At the source of a ballistic Schottky-barrier transistor, the conduction-band edge starts 0.28 eV above the source Fermi level. The gate pulls it down by 0.40 eV in the channel, but only over a screening length $\lambda$. At depth $x$ the edge lies at

$$E(x)=0.28-0.40\,(1-e^{-x/\lambda})\ \text{eV}.$$

An electron below the top must tunnel. The effective-barrier method replaces tunnelling by a switch: barriers thinner than a chosen length $d$ are transparent, thicker ones opaque. The lowest open energy is then $E(d)$.

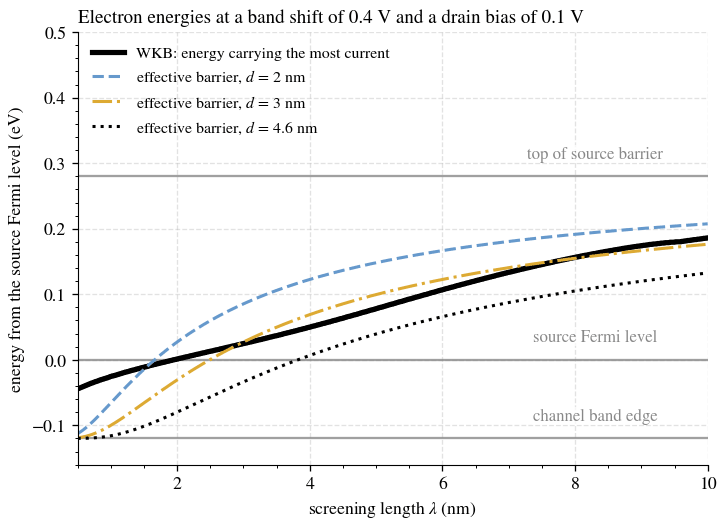

**What $d$ does.** Only $d/\lambda$ enters, so the three broken curves are one curve stretched sideways. Each meets the source Fermi level when $e^{-d/\lambda}=0.3$, or $\lambda\approx0.83\,d$. Check this on the zero line: the dash-dotted crossing lies 1.5 times as far out as the dashed one.

**What WKB does instead.** It gives every energy a transmission, here through the source and drain barriers together, and weights it by the difference in electron supply between the contacts at 300 K. Higher electrons tunnel more easily but are scarcer; the solid curve marks the best compromise. Increasing $\lambda$ thickens the barriers and moves that compromise upward.

At the far left, transmission still rises about fivefold from the channel edge to the solid curve, while supply falls only slightly. The solid curve therefore stays above the edge, while the broken curves, which mark where entry begins, sink towards it.

**Which $d$ fits?** Well above the source Fermi level, supply falls so steeply that a switch would put the most current right at its threshold, so the curves can be compared directly. At $\lambda=6$ nm the solid curve reads about 0.11 eV, or 0.23 eV above the channel edge. Setting $E(d)$ equal to it gives

$$d=6\ln(0.40/0.23)\approx3.3\ \text{nm}.$$

Now follow the solid and dash-dotted curves to the right from $\lambda=2$ nm. Where they cross, $d=3$ nm fits exactly; where the solid curve runs below, a larger $d$ is needed, and where it runs above, a smaller one. The order changes twice, so the matching $d$ rises and then falls again. The method's fixed length is, in WKB, a tunnelling distance that changes with $\lambda$.

The calculation behind this needed 0.34 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
